# Choosing a bath on an energy budget

An embedding replaces the surroundings of a small fragment by a few "bath" states. Here the fragment is the third site of a six-site Hubbard chain, solved exactly with hopping $t$ and on-site repulsion $4t$. The site can be empty, ↑, ↓ or doubly occupied, and in the ground state each case has its own partner state of the other five sites. Keeping all four partners reproduces the ground-state energy $E_0$ exactly. Suppose you can tolerate an error of $1\,t$ in the total energy and want the smallest bath: which partners should you keep?

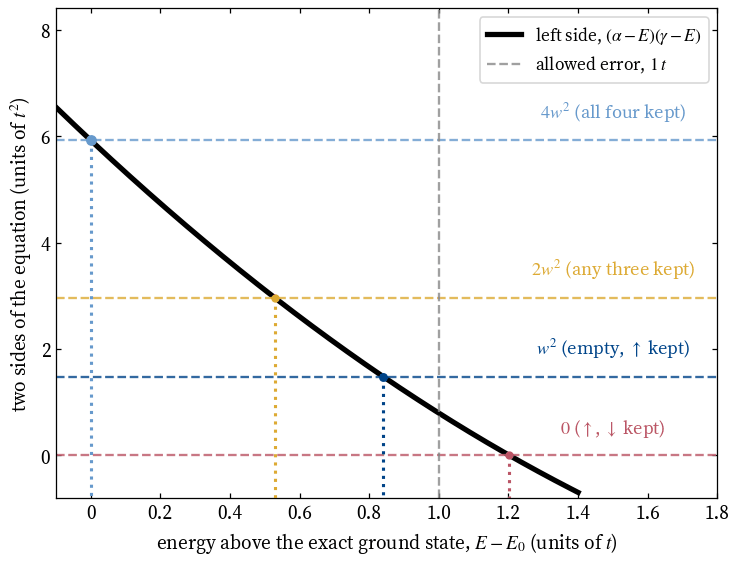

## How the crossings work

**Black curve.** Let $\alpha$ be the energy of the empty or doubly occupied site with its partner, and $\gamma$ that of the singly occupied site with its partner. Hopping links these two groups, with strength $w$ per link. The lowest energy $E$ lies where $(\alpha-E)(\gamma-E)$ equals the squared coupling that survives in the reduced bath. Follow a horizontal line to the curve, then drop to the axis to read the error.

**Heights of the dashed lines.** The multiple of $w^2$ counts surviving links. The four configurations form a ring, with empty and double each linked to ↑ and ↓. Removing any one partner cuts two links, which is why a single yellow line serves all four removals. Direct diagonalization with one partner removed gives the same error as the foot of the yellow dotted line.

**Light blue to yellow, yellow to salmon.** These two vertical drops are equal, each a loss of $2w^2$. Compare their horizontal widths: the second is larger, because the curve flattens to the right. The same loss of squared coupling costs more energy once the bath is already depleted.

## Making the choice

**Grey vertical line.** It meets the black curve at a height of about $0.8\,t^2$. That is the squared coupling your bath must supply. The dark blue line shows that one link provides about $1.5\,t^2$, nearly twice the requirement. One intact link is therefore enough.

**Dark blue point.** This is the bath to choose: one partner from each group. Empty with ↑ is the labelled example; by symmetry, empty with ↓, or double with either spin, works equally well. The embedded problem shrinks from $4\times4=16$ basis states to $4\times2=8$. The distance from this point's dotted line to the grey line is your remaining margin.

**Salmon point.** This bath also has two states, yet it lies on the wrong side of the limit. It keeps the two most probable partners: ↑ and ↓ each carry a weight of 0.40 in the ground state, against 0.10 each for empty and double. Ranking by weight would thus retain 80% of the probability and miss the target, while the dark blue choice retains 50% and meets it. With no link between ↑ and ↓, the energy stays at $\gamma$, exactly where ↑ alone would leave it. The second state buys nothing. Empty with double has no link either, and does no better.

**Feet of the dotted lines.** For another tolerance, move the grey line. Once it passes to the left of the dark blue foot, you need three partners; to the left of the yellow foot, all four. These thresholds apply to subsets of the exact partners, kept unchanged. Three newly optimized bath states could do better than the yellow point, though they could not reach zero error.

**Light blue point.** The zero of the error scale presupposes partners taken from the full ground state, so the full chain had to be solved first. Use these thresholds to compress a known solution. If you guess the bath from a simpler calculation, the guess adds an error of its own, and your budget must cover that too.